# Polarisation of a spin-filter barrier: comments on NbN/GdN/NbN

**The result.** Below its Curie point, a GdN barrier of thickness $d$ presents two heights above the Fermi level, one for each spin:

$$\phi_\uparrow=\phi-\frac{\Delta}{2},\qquad \phi_\downarrow=\phi+\frac{\Delta}{2},\qquad 0<\Delta<2\phi .$$

With the decay constants $\kappa_\sigma=\sqrt{2m\phi_\sigma}/\hbar$ and $\kappa_0=\sqrt{2m\phi}/\hbar$, and with the spin dependence of prefactors left out, the conductance polarisation is

$$P\equiv\frac{G_\uparrow-G_\downarrow}{G_\uparrow+G_\downarrow}=\tanh\big[(\kappa_\downarrow-\kappa_\uparrow)d\big]\;\longrightarrow\;\tanh\!\left(\frac{\kappa_0 d\,\Delta}{2\phi}\right)\quad(\Delta\ll\phi).$$

**Conventions.** The arrow $\uparrow$ marks the spin with the lower barrier, so $P>0$. The NbN electrodes are taken in the normal state, without magnetisation, as free-electron metals with Fermi energy $E_F$ above the band bottom and wave number $k=\sqrt{2mE_F}/\hbar$. One mass $m$ serves the whole junction. Motion is normal to the layers until the last comment.

**A model junction.** The barrier is 6 cubic cells thick. With the GdN lattice constant of 4.974 Å (compiled value, Natali 2013) this gives $d=$ 2.98 nm. The other parameters are assumed: $\phi=$ 0.8 eV, $\Delta=$ 0.1 eV, $E_F=$ 5 eV, and $m$ equal to the free-electron mass. Polarisations computed from them belong to this model.

## First derivation: matching waves

**1. "Each spin has its own conductance."**
The magnetisation of the barrier is uniform and serves as the spin axis. The Hamiltonian then contains the spin through $\sigma_z$ alone, and it commutes with $\sigma_z$. An electron that enters with spin $\uparrow$ leaves with spin $\uparrow$. The two spins are two separate channels, and for coherent, non-interacting electrons in linear response at low temperature the Landauer formula gives

$$G_\sigma=\frac{e^2}{h}\,T_\sigma(E_F).$$

The factor $e^2/h$ cancels in $P$. The electrodes are non-magnetic, so $k$ is the same for both spins, and the spin enters $T_\sigma$ through $\kappa_\sigma$ alone.

**2. "Matching at the two faces gives the transmission."**
Let the barrier fill $0<x<d$, and drop the spin index for the moment. On the left the wave is $e^{ikx}+r\,e^{-ikx}$, and on the right it is $t\,e^{ik(x-d)}$. Inside the barrier $\psi''=\kappa^2\psi$. The solution that has the value $t$ and the slope $ikt$ at $x=d$ is

$$\psi(x)=t\left[\cosh\kappa(x-d)+\frac{ik}{\kappa}\sinh\kappa(x-d)\right].$$

Because the mass is the same on both sides, $\psi$ and $\psi'$ are continuous at $x=0$ as well. With $C=\cosh\kappa d$ and $S=\sinh\kappa d$,

$$1+r=t\left[C-\frac{ik}{\kappa}S\right],\qquad 1-r=t\left[C+\frac{i\kappa}{k}S\right].$$

The second equation is the slope condition divided by $ik$. The sum of the two removes $r$:

$$\frac1t=C+\frac i2\left(\frac{\kappa}{k}-\frac{k}{\kappa}\right)S .$$

The electrodes are alike, so the velocities on the two sides are equal and $T=|t|^2$. With $C^2=1+S^2$,

$$\frac1T=1+\frac14\left(\frac{\kappa}{k}+\frac{k}{\kappa}\right)^2\sinh^2\kappa d .$$

**3. "For a thick barrier, $T$ falls as $e^{-2\kappa d}$."**
The factor 2 in the exponent comes from squaring the amplitude, which falls as $e^{-\kappa d}$. To see what is dropped, define

$$A=\frac{16k^2\kappa^2}{(k^2+\kappa^2)^2}$$

and write $4\sinh^2\kappa d=e^{2\kappa d}-2+e^{-2\kappa d}$. The result of comment 2 becomes

$$\frac{A\,e^{-2\kappa d}}{T}=1-(2-A)\,e^{-2\kappa d}+e^{-4\kappa d}.$$

Since $2k\kappa\le k^2+\kappa^2$, the constant $A$ lies between 0 and 4. The right side therefore tends to 1 when $e^{-2\kappa d}\ll1$, and

$$T_\sigma\simeq A_\sigma\,e^{-2\kappa_\sigma d}.$$

**4. "Hence the hyperbolic tangent."**
For any two positive transmissions, division of numerator and denominator by $\sqrt{T_\uparrow T_\downarrow}$ gives

$$\frac{T_\uparrow-T_\downarrow}{T_\uparrow+T_\downarrow}=\tanh\left(\frac12\ln\frac{T_\uparrow}{T_\downarrow}\right).$$

The $\tfrac12$ in front of the logarithm meets the 2 in the exponent of $T_\sigma$, and they cancel:

$$P=\tanh\left[(\kappa_\downarrow-\kappa_\uparrow)d+\frac12\ln\frac{A_\uparrow}{A_\downarrow}\right].$$

Setting $A_\uparrow=A_\downarrow$ gives the stated result. The order of the subtraction also follows from this line: the spin with the smaller decay constant is transmitted better, so $\kappa_\uparrow$ carries the minus sign.

For the model junction $(\kappa_\downarrow-\kappa_\uparrow)d=$ 0.855, which gives $P=$ 0.694.

**5. "Neglecting prefactors."**
This phrase means that the ratio $A_\uparrow/A_\downarrow$ is replaced by 1. It does not require either $A_\sigma$ to equal 1, because a common factor cancels in $P$.

The sign of the neglected term can be found without numbers. Put $x_\sigma=\kappa_\sigma/k$ and $f_\sigma=x_\sigma+1/x_\sigma$, so that $A_\sigma=16/f_\sigma^2$. Then

$$\frac12\ln\frac{A_\uparrow}{A_\downarrow}=\ln\frac{f_\downarrow}{f_\uparrow},\qquad f_\uparrow-f_\downarrow=(x_\uparrow-x_\downarrow)\left(1-\frac{1}{x_\uparrow x_\downarrow}\right).$$

Here $x_\uparrow<x_\downarrow$. If $\kappa_\uparrow\kappa_\downarrow<k^2$, both brackets are negative, $f_\uparrow$ exceeds $f_\downarrow$, and the prefactors lower $P$. If $\kappa_\uparrow\kappa_\downarrow>k^2$, they raise it. At $\kappa_\uparrow\kappa_\downarrow=k^2$ the two prefactors are equal.

The model junction belongs to the first case, and the neglected term is −0.0453. It does not depend on $d$, while the main term grows in proportion to $d$. A plot of $\operatorname{artanh}P$ against thickness therefore has the slope $\kappa_\downarrow-\kappa_\uparrow$ in the thick-barrier limit, with the prefactors confined to the intercept. The table compares the stated result with the full transmission of comment 2.

| GdN cells | $d$ (nm) | $\tanh[(\kappa_\downarrow-\kappa_\uparrow)d]$ | $P$ from full $T_\sigma$ |
|---|---|---|---|
| 2 | 0.995 | 0.278 | 0.235 |
| 4 | 1.99 | 0.515 | 0.481 |
| 6 | 2.98 | 0.694 | 0.669 |
| 8 | 3.98 | 0.814 | 0.799 |

In all four rows the full value is the lower one, in line with the sign just found.

**6. "For small $\Delta$ the argument is $\kappa_0d\,\Delta/2\phi$."**
The difference of two square roots follows from the difference of their squares, $\kappa_\downarrow^2-\kappa_\uparrow^2=2m\Delta/\hbar^2$:

$$\kappa_\downarrow-\kappa_\uparrow=\frac{2m\Delta}{\hbar^2(\kappa_\uparrow+\kappa_\downarrow)} .$$

To lowest order in $\Delta$ the sum in the denominator is $2\kappa_0$. Since $m/\hbar^2=\kappa_0^2/2\phi$, the right side becomes $\kappa_0\Delta/2\phi$, as stated.

The squares also satisfy $\kappa_\uparrow^2+\kappa_\downarrow^2=2\kappa_0^2$, so

$$(\kappa_\uparrow+\kappa_\downarrow)^2=4\kappa_0^2-(\kappa_\downarrow-\kappa_\uparrow)^2<4\kappa_0^2 .$$

The small-$\Delta$ form therefore lies below the difference it replaces. For the model junction it gives an argument of 0.8547, against 0.8551 from the two square roots.

The same two relations recover the splitting from a polarisation. With $y=(\operatorname{artanh}P)/d$,

$$\Delta=\frac{\hbar^2}{2m}\,y\sqrt{4\kappa_0^2-y^2}.$$

**7. "Small $\Delta$" does not mean small $P$.**
Two conditions have to be kept apart. The expansion of the square roots needs $\Delta\ll\phi$. Replacing the hyperbolic tangent by its argument needs $\kappa_0d\,\Delta/2\phi\ll1$, which is a different demand, because $\kappa_0d$ is large for a thick barrier. At any fixed ratio $\Delta/\phi>0$ the stated $P$ tends to 1 as $d$ grows.

The polarisation $P$ is plotted against the splitting $\Delta$ for barriers of 2 and 6 cells, from $\tanh[(\kappa_\downarrow-\kappa_\uparrow)d]$ and from the full $T_\sigma$, with $\phi=$ 0.8 eV, $E_F=$ 5 eV and the free-electron mass held fixed. With 6 cells $P$ comes close to 1 while $\Delta$ is still well below $\phi$; with 2 cells it rises more slowly. At both thicknesses the full curve runs below the hyperbolic tangent, and the gap is wider for the thin barrier.

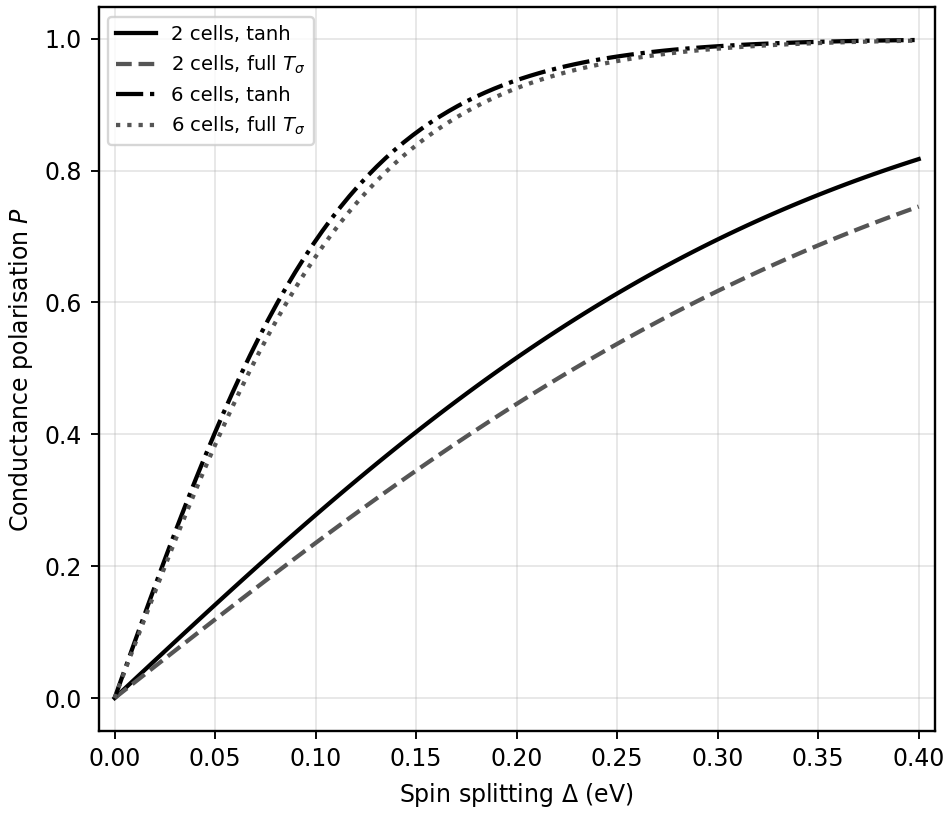

## Second derivation: Green function and spin trace

This route starts again from the Hamiltonian and uses no matched waves.

**8. "Discretise the barrier."**
Put $N$ sites with spacing $s$ into the barrier, so that $d=Ns$. The spacing is a computational step and has no link to the GdN lattice. Replacing the second derivative by a second difference gives the hopping energy $-t_0$ with $t_0=\hbar^2/2ms^2$, and the site energy is the local potential plus $2t_0$. Measured from the electrode band bottom, the potential in the barrier is $E_F+\phi_\sigma$. At energy $E_F$ the barrier block is therefore

$$E_F-H_\sigma=-t_0K_\sigma,$$

where $K_\sigma$ is tridiagonal with $-1$ beside the diagonal and $2\cosh q_\sigma$ on it. The number $q_\sigma>0$ is fixed by

$$2\cosh q_\sigma-2=\frac{\phi_\sigma}{t_0}=\kappa_\sigma^2s^2 .$$

**9. "The electrodes enter as self-energies."**
An electrode is a half-infinite chain with site energy $2t_0$. Define $\theta$ between 0 and $\pi$ by $E_F=2t_0(1-\cos\theta)$, that is, $2-2\cos\theta=k^2s^2$. Removing the end site leaves the same chain, so its surface Green function $g$ obeys

$$g\,(E_F-2t_0-t_0^2g)=1 .$$

The retarded solution has $\operatorname{Im}g<0$ and is $g=-e^{i\theta}/t_0$. The self-energy on the first and on the last barrier site is then

$$\Sigma=t_0^2g=-t_0e^{i\theta},\qquad \Gamma=-2\operatorname{Im}\Sigma=2t_0\sin\theta .$$

Neither quantity carries a spin index. This is how non-magnetic electrodes appear in this language.

**10. "One corner element decides the current."**
For coherent, non-interacting electrons the Caroli formula reads $T_\sigma=\Gamma^2|G_{1N}|^2$. Here $G$ is the inverse of $-t_0$ times the matrix $K_\sigma$ with $e^{i\theta}$ subtracted from its first and last diagonal elements. The corner of the inverse of such a tridiagonal matrix is a cofactor over the determinant. The cofactor is a product of $N-1$ factors $-1$ with the sign $(-1)^{N+1}$, which makes 1. Hence $|G_{1N}|=1/(t_0|\mathcal D|)$, with

$$\mathcal D=D_N-2e^{i\theta}D_{N-1}+e^{2i\theta}D_{N-2}.$$

The $D_n$ are the determinants of the unmodified matrix of size $n$. Expansion along the last row gives $D_n=2\cosh q\,D_{n-1}-D_{n-2}$ with $D_0=1$ and $D_1=2\cosh q$, which is solved by $D_n=\sinh[(n+1)q]/\sinh q$. Writing the hyperbolic sines as exponentials collects two perfect squares:

$$\mathcal D=\frac{e^{(N+1)q}(1-e^{i\theta-q})^2-e^{-(N+1)q}(1-e^{i\theta+q})^2}{2\sinh q}.$$

**11. "The growing exponential dominates."**
The moduli follow from $|1-e^{i\theta\mp q}|^2=2e^{\mp q}(\cosh q-\cos\theta)$. The second term of $\mathcal D$ is smaller than the first by the factor $e^{-2Nq}$. Dropping it when this factor is small leaves

$$T_\sigma\simeq\frac{4\sin^2\theta\,\sinh^2q_\sigma}{(\cosh q_\sigma-\cos\theta)^2}\,e^{-2Nq_\sigma}.$$

The definitions of $q_\sigma$ and $\theta$ turn the fraction into

$$\frac{16k^2\kappa_\sigma^2}{(k^2+\kappa_\sigma^2)^2}\left(1-\frac{k^2s^2}{4}\right)\left(1+\frac{\kappa_\sigma^2s^2}{4}\right).$$

The definition of $q_\sigma$ also reads $q_\sigma=2\operatorname{arsinh}(\kappa_\sigma s/2)$. As $s\to0$ at fixed $d$, $Nq_\sigma\to\kappa_\sigma d$ and the two brackets tend to 1. The transmission is then a prefactor times $e^{-2\kappa_\sigma d}$.

**12. "The polarisation is a spin average."**
Collect the two transmission amplitudes $\tau_\sigma=\Gamma G_{1N}$ in a $2\times2$ matrix $\tau$, diagonal in spin. Unpolarised electrons enter with the density matrix $\tfrac12\mathbb 1$, and the transmitted part is $\tfrac12\tau\tau^\dagger$. Phases of the amplitudes cancel in this product. With a common prefactor for both spins,

$$\tau\tau^\dagger\propto e^{-2\hat\kappa d},\qquad \hat\kappa=\frac{\kappa_\uparrow+\kappa_\downarrow}{2}\,\mathbb 1-\frac{\kappa_\downarrow-\kappa_\uparrow}{2}\,\sigma_z .$$

The part with $\mathbb 1$ cancels on normalisation, and

$$P=\frac{\operatorname{Tr}(\sigma_z\tau\tau^\dagger)}{\operatorname{Tr}(\tau\tau^\dagger)}=\frac{\operatorname{Tr}\big(\sigma_z\,e^{(\kappa_\downarrow-\kappa_\uparrow)d\,\sigma_z}\big)}{\operatorname{Tr}\,e^{(\kappa_\downarrow-\kappa_\uparrow)d\,\sigma_z}}=\tanh\big[(\kappa_\downarrow-\kappa_\uparrow)d\big].$$

This is the stated result. The limit of small splitting comes from the matrix itself:

$$\hat\kappa=\kappa_0\sqrt{\mathbb 1-\frac{\Delta}{2\phi}\sigma_z}\simeq\kappa_0\left(\mathbb 1-\frac{\Delta}{4\phi}\sigma_z\right).$$

The coefficient of $\sigma_z$ in $-2\hat\kappa d$ is then $\kappa_0d\,\Delta/2\phi$.

**13. "Thicknesses add, polarisations do not."**
The exponential matrix for $d_1+d_2$ is the product of those for $d_1$ and $d_2$. The arguments of the hyperbolic tangent add, so that

$$P(d_1+d_2)=\frac{P(d_1)+P(d_2)}{1+P(d_1)P(d_2)} .$$

The denominator exceeds 1, so doubling the thickness less than doubles $P$.

## What each route assumes

**14. Wave matching.**
This route assumes a continuous effective-mass equation, a rectangular barrier, and $\psi$ and $\psi'$ continuous at both faces, which rests on the single mass $m$. It needs $e^{-2\kappa_\sigma d}\ll1$ for both spins, and it then sets $A_\uparrow=A_\downarrow$.

**15. Green function.**
This route assumes a nearest-neighbour chain, electrodes that are half-infinite chains with the same hopping, and the Caroli formula. It needs $e^{-2Nq_\sigma}\ll1$ and a common prefactor. The continuum enters at the end, through $s\to0$. If $s$ is kept finite, the same steps give $P=\tanh[N(q_\downarrow-q_\uparrow)]$, so the hyperbolic tangent does not depend on a parabolic dispersion.

**16. Both routes.**
Shared premises are spin conservation, coherent and non-interacting electrons, linear response at low temperature, normal-state electrodes without magnetisation, and normal incidence. The last premise can be lifted. If the wave vector $k_\parallel$ along the layers is conserved, $\kappa_\sigma$ becomes $u_\sigma=\sqrt{\kappa_\sigma^2+k_\parallel^2}$. Summing $e^{-2u_\sigma d}$ over a wide junction, with prefactors still left out and the upper limit moved from $k$ to infinity, gives

$$\int_0^\infty e^{-2u_\sigma d}\,k_\parallel\,dk_\parallel=\int_{\kappa_\sigma}^\infty u\,e^{-2ud}\,du=\frac{1+2\kappa_\sigma d}{4d^2}\,e^{-2\kappa_\sigma d}.$$

The identity of comment 4 then yields

$$P_{\rm wide}=\tanh\left[(\kappa_\downarrow-\kappa_\uparrow)d-\frac12\ln\frac{1+2\kappa_\downarrow d}{1+2\kappa_\uparrow d}\right].$$

The logarithm is positive, so oblique electrons lower the polarisation. For the model junction $P_{\rm wide}=$ 0.678, against 0.694 at normal incidence. Numerical integration up to $k_\parallel=k$ gives 0.678.